# Reciprocal by Newton steps: the linear seed and its error

## Statement and conventions

I want the reciprocal $1/D$ of a divisor $D\in[1/2,1]$ for a quadruple-precision divider whose significand has $p=$ 113 bits, the leading bit included. A normalised significand $m\in[1,2)$ is brought into the interval by $D=m/2$, which is a shift. All arithmetic below is exact real arithmetic unless I name a rounding error.

For an approximation $x$ of $1/D$ I use the residual

$$e = 1-Dx=\frac{1/D-x}{1/D},$$

which is the signed relative error, positive when $x$ is too small. The iterates are

$$x_{i+1}=x_i(2-Dx_i),\qquad e_i=1-Dx_i .$$

A linear seed is a function $s(D)=a+bD$ with one pair of constants for the whole interval. I call it optimal when it makes the maximum of $|1-D\,s(D)|$ over $[1/2,1]$ as small as possible.

**Claim.** The optimal linear seed is unique and equals

$$x_0=\frac{48}{17}-\frac{32}{17}D .$$

It gives $|e_0|\le 1/17$, and the iterates satisfy

$$|e_i|\le 17^{-2^i},\qquad i=0,1,2,\dots$$

## Route A: squaring the residual, and a Chebyshev polynomial

**A1. What one step does.** The iteration is Newton's method for the zero of $f(x)=1/x-D$. With $f'(x)=-1/x^2$,

$$x-\frac{f(x)}{f'(x)}=x+x^2\left(\frac1x-D\right)=x(2-Dx).$$

I insert this into the residual:

$$1-Dx(2-Dx)=1-2Dx+D^2x^2=(1-Dx)^2 .$$

Hence $e_{i+1}=e_i^2$, and induction from $i=0$ gives

$$e_i=e_0^{\,2^i}.$$

The identity is polynomial in $x$ and $D$, so it needs no assumption that $e_0$ is small.

**A2. One seed serves every step count.** The function $t\mapsto t^{2^i}$ increases on $t\ge0$. Therefore

$$\max_D|e_i|=\left(\max_D|e_0|\right)^{2^i},$$

and a seed that minimises the maximum of $|e_0|$ also minimises the maximum of $|e_i|$ for each fixed $i$. What remains is a problem about the seed.

**A3. The seed problem as a polynomial problem.** For $s(D)=a+bD$ the residual is

$$\rho(D)=1-aD-bD^2 .$$

This is a polynomial of degree at most two with $\rho(0)=1$. Conversely, each such polynomial yields a linear seed through $s=(1-\rho)/D$. So I look for a quadratic that equals 1 at the outside point $D=0$ and stays as small as possible on $[1/2,1]$.

The substitution $u=4D-3$ maps $[1/2,1]$ onto $[-1,1]$. On that interval the Chebyshev polynomial $T_2(u)=2u^2-1$ lies between $-1$ and $1$, because $0\le u^2\le1$. It takes the values $1,-1,1$ at $u=-1,0,1$. The point $D=0$ corresponds to $u=-3$, where $T_2(-3)=17$. Dividing by this value enforces the condition at $D=0$:

$$\rho_*(D)=\frac{T_2(4D-3)}{17}=\frac{2(4D-3)^2-1}{17}=1-\frac{48}{17}D+\frac{32}{17}D^2 .$$

The associated seed is

$$s_*(D)=\frac{1-\rho_*(D)}{D}=\frac{48}{17}-\frac{32}{17}D,$$

and the bound on $T_2$ gives $|\rho_*|\le1/17$ on the whole interval. The three extreme values are

$$\rho_*(1/2)=\frac1{17},\qquad \rho_*(3/4)=-\frac1{17},\qquad \rho_*(1)=\frac1{17}.$$

**A4. No other linear seed does as well.** Let $s$ be a linear seed whose residual $\rho$ also satisfies $|\rho|\le1/17$ on $[1/2,1]$. I form the difference

$$\rho_*(D)-\rho(D)=D\,\ell(D),\qquad \ell=s-s_* .$$

The function $\ell$ is again of the form constant plus constant times $D$. At $D=1/2$ and $D=1$ the residual $\rho_*$ has the largest value that $\rho$ is allowed, and at $D=3/4$ it has the smallest. Since $D>0$, this fixes three signs:

$$\ell(1/2)\ge0,\qquad \ell(3/4)\le0,\qquad \ell(1)\ge0 .$$

But $3/4$ is the midpoint of the interval, so

$$\ell(3/4)=\frac{\ell(1/2)+\ell(1)}2\ge0 .$$

Thus $\ell(3/4)=0$. The two non-negative end values then add up to zero, so both vanish, and $\ell$ is zero everywhere. Every linear seed other than $s_*$ therefore has a maximum residual above $1/17$.

**A5. Conclusion.** With $x_0=s_*(D)$, steps A1 and A3 combine to

$$|e_i|=\left|\frac{T_2(4D-3)}{17}\right|^{2^i}\le17^{-2^i}.$$

Equality holds at $D=1/2$, $3/4$ and $1$, so the bound cannot be lowered for any $i$. For $i\ge1$ the residual is an even power, hence $e_i\ge0$ and $x_i\le1/D$: after the first step the iterates do not exceed the reciprocal.

I check the first step by hand at $D=3/4$. There $x_0=24/17$ and $Dx_0=18/17$, so $2-Dx_0=16/17$ and

$$Dx_1=\frac{18}{17}\cdot\frac{16}{17}=\frac{17^2-1}{17^2},\qquad e_1=\frac1{17^2}.$$

## Route B: a scaled chord, and a geometric series

This route starts from the graph of $1/D$ and finds the seed first. It then identifies the iterates as partial sums of a series. It uses neither the Chebyshev polynomial nor the squaring identity of Route A.

**B1. The chord.** The straight line through the end points $(1/2,2)$ and $(1,1)$ of the curve $1/D$ is

$$g(D)=3-2D .$$

Two factorisations locate the product $D\,g(D)=3D-2D^2$:

$$D\,g(D)-1=(1-D)(2D-1)\ge0,$$

$$\frac98-D\,g(D)=2\left(D-\frac34\right)^2\ge0 .$$

Both hold on $[1/2,1]$, and so

$$1\le D\,g(D)\le\frac98 .$$

The lower limit is reached at the two ends and the upper limit at $D=3/4$. The chord errs on one side: it is too large by at most one eighth in relative terms.

**B2. Scaling the chord.** I lower the line by a factor $\lambda>0$. The residual of the seed $\lambda g$ then covers the range

$$1-\frac98\lambda\;\le\;1-\lambda D\,g(D)\;\le\;1-\lambda .$$

Raising $\lambda$ lowers both ends of this range. The larger of the two end magnitudes is smallest when the ends are opposite numbers:

$$1-\lambda=\frac98\lambda-1\quad\Longrightarrow\quad\lambda=\frac{16}{17}.$$

The common magnitude is $1-\lambda=1/17$, and the seed is

$$x_0=\frac{16}{17}(3-2D)=\frac{48}{17}-\frac{32}{17}D .$$

How does lowering the chord redistribute its error over the interval? The plot shows the residual $1-D\,s(D)$ against $D$ for the chord $s=g$ and for the scaled chord $s=\lambda g$ with $\lambda=16/17$. The chord's residual is zero at the ends and falls to $-1/8$ at $D=3/4$, whereas that of the scaled chord stays between the marked values $\pm1/17$, touching the upper one at both ends and the lower one at $D=3/4$.

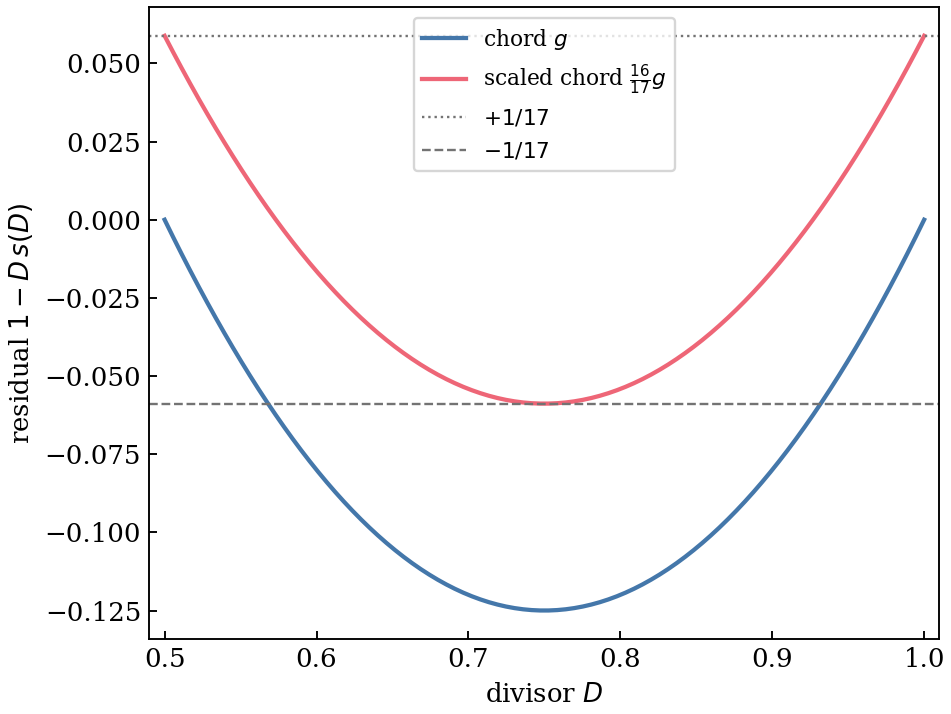

**B3. A lower limit for all linear seeds.** So far I have compared multiples of the chord. Now let $s(D)=a+bD$ be arbitrary, and let $M$ be the maximum of $|1-D\,s(D)|$ on $[1/2,1]$. At the two ends the condition $D\,s(D)\ge1-M$ reads

$$s(1/2)\ge2(1-M),\qquad s(1)\ge1-M .$$

A linear function takes the mean of its end values at the midpoint, so

$$s(3/4)\ge\frac32(1-M).$$

At the same point the condition $D\,s(D)\le1+M$ must hold. Together the two give

$$\frac98(1-M)\le\frac34\,s(3/4)\le1+M .$$

Multiplying by 8 and collecting terms, I get $9-9M\le8+8M$, that is

$$M\ge\frac1{17}.$$

If $M=1/17$, the outer members of the chain are equal, so each inequality used is an equality. Then $s(1/2)=32/17$ and $s(1)=16/17$, and these two values determine the line found in B2. The optimum is therefore unique.

**B4. The reciprocal as a series.** I fix $D$ and write $q=1-Dx_0$. From B2, $|q|\le1/17<1$, and $D=(1-q)/x_0$. The geometric series converges and gives

$$\frac1D=\frac{x_0}{1-q}=x_0\sum_{k=0}^{\infty}q^k .$$

Let $S_m$ be the sum of its first $m$ terms:

$$S_m=x_0\sum_{k=0}^{m-1}q^k .$$

The part left out is the full series multiplied by $q^m$:

$$\frac1D-S_m=x_0\sum_{k=m}^{\infty}q^k=\frac{q^m}{D},
\qquad\text{so}\qquad 1-D\,S_m=q^m .$$

**B5. Doubling the number of terms.** The second half of a sum of $2m$ terms is $q^m$ times the first half. Hence

$$S_{2m}=S_m+q^mS_m=(1+q^m)S_m .$$

I replace $q^m$ by $1-D\,S_m$ from B4:

$$S_{2m}=S_m(2-D\,S_m).$$

This is the rule that takes $x_i$ to $x_{i+1}$. Since $S_1=x_0$, induction gives

$$x_i=S_{2^i}.$$

Each step doubles the number of terms that have been summed. The remainder formula with $m=2^i$ then yields

$$1-Dx_i=q^{2^i},\qquad |1-Dx_i|\le17^{-2^i},$$

which is the claim again.

## What each route assumes

**Shared premises.** Both routes take $D$ in the closed interval $[1/2,1]$, one straight line as the seed for the whole interval, the maximum relative error as the measure of quality, and exact arithmetic in the seed and in every step. Both optimality proofs use the fact that a linear function takes the mean of its end values at the midpoint.

**Route A.** The squaring identity holds for every real $x_0$, whether or not the iteration converges. Smallness enters afterwards, through the bound on $T_2$. The construction of the seed uses the correspondence between linear seeds and quadratics with $\rho(0)=1$.

**Route B.** The series requires $|q|<1$, so the seed bound must be in hand before the iterates are discussed. The construction of the seed uses the chord and its two factorisations. No derivative and no property of Newton's method enters, because the iteration rule emerges from doubling a partial sum.

**Where exact arithmetic enters.** Suppose a step returns $x(2-Dx)+\eta$ with a rounding error $\eta$. Its residual is

$$1-D\left[x(2-Dx)+\eta\right]=(1-Dx)^2-D\eta .$$

The squaring law thus acquires the term $-D\eta$, and the bound $17^{-2^i}$ is no longer guaranteed by either derivation.

## Step count for the divider

I take $|e_i|\le2^{-p}$ as the accuracy target. For a numerator $N>0$ the product $Nx_i$ approximates $N/D$ with the same relative error $e_i$, so the target carries over to the unrounded quotient.

The guaranteed number of accurate bits, defined as $-\log_2\max_D|e_i|$, is $2^i\log_2 17$ for the optimal seed. For the unscaled chord $3-2D$ the maximum of $|e_0|$ is $1/8$ by B1, and the squaring law gives $3\cdot2^i$ bits.

| Steps $i$ | Bits, optimal seed | Bits, unscaled chord |
|---|---|---|
| 0 | 4.1 | 3.0 |
| 1 | 8.2 | 6.0 |
| 2 | 16.3 | 12.0 |
| 3 | 32.7 | 24.0 |
| 4 | 65.4 | 48.0 |
| 5 | 130.8 | 96.0 |

With the optimal seed, five steps meet the target of 113 bits and four do not. By A2 and the optimality of the seed, no linear seed meets the target in four steps for every real $D\in[1/2,1]$. The unscaled chord misses the target after five steps at $D=3/4$ and needs a sixth. The factor $16/17$ therefore saves one step, which is two multiplications.

**Rounding in the last step.** Let the first four steps be exact, and let the fifth have a rounding error $|\eta|\le2^{-p-1}$. Since $D\le1$,

$$|e_5|\le17^{-32}+2^{-p-1}<2^{-p},$$

so the target is still met.

**Short seed constants.** The five-step budget also leaves room to shorten the constants of the seed. I round $48/17$ and $32/17$ to the nearest multiples of $2^{-6}$, which gives

$$\tilde x_0=\frac{A-BD}{2^6},\qquad A=181,\quad B=120.$$

Its residual is a quadratic in $D$ with a minimum at $D=A/(2B)$, inside the interval. The candidates for the largest magnitude are this minimum and the two ends:

- at $D=1/2$ the residual is 0.0547;
- at $D=1$ it is 0.0469;
- at the minimum its magnitude is $A^2/(2^8B)-1=$ 0.0664.

The last is the largest. Five exact steps turn it into at least 125.2 accurate bits, which meets the target. The rounded slope is $B/2^6=15/8=2-1/8$, so

$$\tilde x_0=\frac{A}{2^6}-2D+\frac D8 .$$

This seed is formed by shifts, one subtraction and one addition. The five steps then take ten multiplications, and forming $Nx_5$ takes one more.